# How an island's size decides what moves it

An island one atomic layer high, resting on a crystal surface, wanders as its atoms move. Two processes contribute. Atoms can hop along the island's edge, or the edge can exchange atoms with the surrounding terrace. The figure compares their contributions to the diffusion coefficient of the island's centre of mass, using scaling formulas for large, compact islands with many kinks along the edge.

The edge-hop contribution is $D$ and the exchange contribution is $D_e$. The island radius is $R$ and the lattice constant is $a$. The rate $\nu$ measures hopping activity per edge site; for independent hops of length $a$, it is simply the number of hops per unit time. The rate $k_e$ counts attachments and detachments together, again per edge site.

## What is drawn

Three panels are stacked vertically, all with logarithmic axes. Blue, salmon and green stand for $k_e/\nu=10^{-2}$, $10^{-3}$ and $10^{-4}$, so green has the rarest exchange.

**Panel (a), at the top,** shows the total diffusion coefficient, in units of $\nu a^2$, for radii from 5 to 1000 lattice constants. A black dashed line for edge hops alone falls straight and steeply from upper left to lower right, through almost seven powers of ten. The three coloured curves start close to it at the left. One after another they bend away above it: blue first, then salmon, then green. At the right they are parallel, gently falling lines, one power of ten apart.

**Panel (b), in the middle,** keeps the horizontal axis but divides every curve by the edge-hop value. The dashed line becomes horizontal at a height of 1. Each coloured curve runs near this floor, then turns upwards into a straight climb. The climbs are parallel, with blue furthest left and green furthest right. At the right-hand edge, blue has reached about $10^4$, salmon $10^3$ and green $10^2$.

**Panel (c), at the bottom,** keeps the ratio but changes the horizontal axis to $(R/a)\sqrt{k_e/\nu}$. Blue circles, salmon squares and green triangles now follow a single bent path. On the left they lie along the dashed horizontal line. On the right they follow a grey dotted line, which rises by two powers of ten for each power of ten in scaled radius and represents exchange alone. The two lines cross at a scaled radius of 1. Around this corner the symbols pass above both lines.

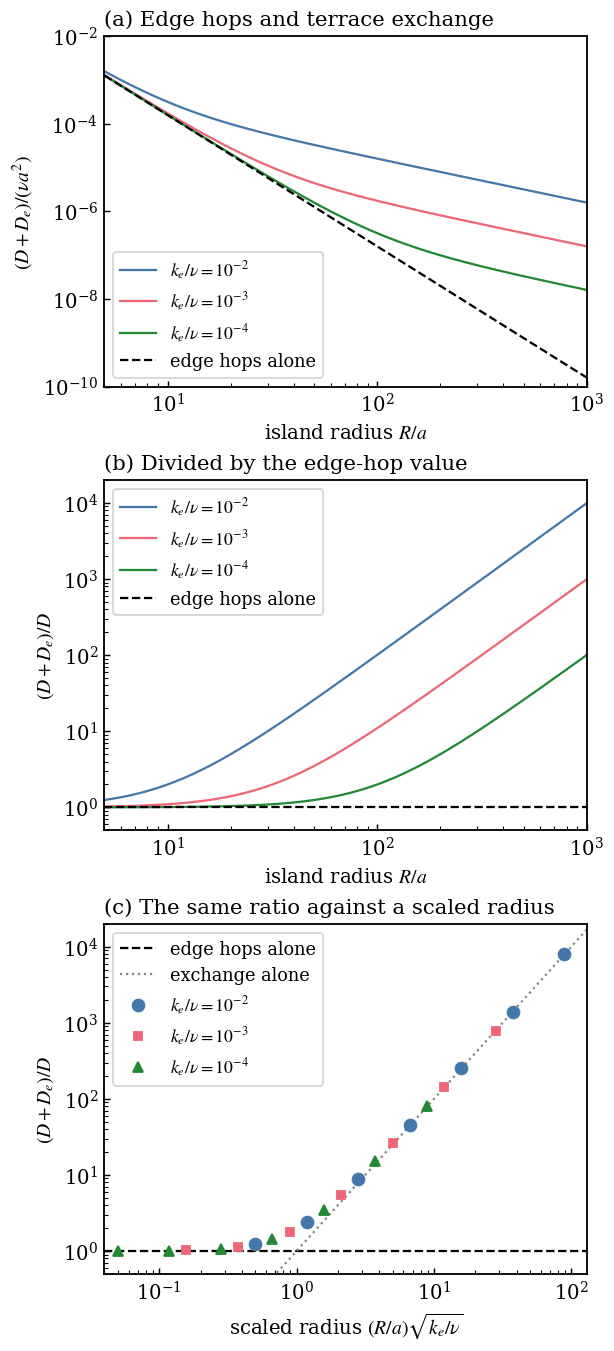

## What it means

**Panel (a) gives the two size laws.** The dashed line drops three powers of ten for each power of ten in radius, so $D\propto R^{-3}$. The right-hand ends of the coloured curves drop only one, so $D_e\propto R^{-1}$.

The difference comes from how far one event shifts the centre of mass. An island of $N$ atoms shifts by about $a/N$ when an edge atom hops one site. When an atom arrives at or leaves the rim, the shift is about $R/N$, because that atom's whole distance from the centre counts. Both kinds of event become more numerous in proportion to the edge length, but an exchange event has a lever arm that grows with the island.

**Panel (b) shows what the lever arm is worth.** Independent shifts add as squares, so the advantage per event is $(R/a)^2$, and

$$\frac{D_e}{D}=\frac{k_e}{\nu}\left(\frac{R}{a}\right)^2 .$$

Take the right-hand end of the green curve. Exchange is ten thousand times rarer than hopping there, yet each exchange event counts a million times more. The product is the hundredfold enhancement at which the curve ends.

The changeover can be read at a height of 2, where the two processes contribute equally. Follow that height across the panel and note the radius at which each coloured curve meets it. From one colour to the next, the radius grows by $\sqrt{10}$, or about 3.2: exchange that is ten times rarer only has to wait for an island with ten times the area.

**Panel (c) turns this into one rule.** Multiply each of those three radii by its own $\sqrt{k_e/\nu}$, and all three land below the crossing of the two lines. Neither "large island" nor "rare exchange" has a meaning by itself here; only their combination decides which process leads.

The rule also works backwards. If edge hops and exchange were found to contribute equally at $R=50a$, then $k_e/\nu=(1/50)^2=4\times10^{-4}$, or one exchange event for every 2500 hops of length $a$.

**The corner holds an ambiguity.** At the crossing, the total diffusion coefficient has a local slope halfway between the two laws, so over a narrow range of sizes it looks like $R^{-2}$. A different mechanism gives that same power. The exchange law drawn here requires attachments and detachments to be independent. If a detached atom instead diffuses on the terrace and reattaches without a barrier, it usually lands near its starting point, much of the lever arm is lost, and $D_e$ itself falls as $R^{-2}$.

A wider range of sizes separates the two cases. With independent exchange, the ratio in panel (b) climbs as $R^2$; with nearby reattachment, it would eventually climb only as $R$.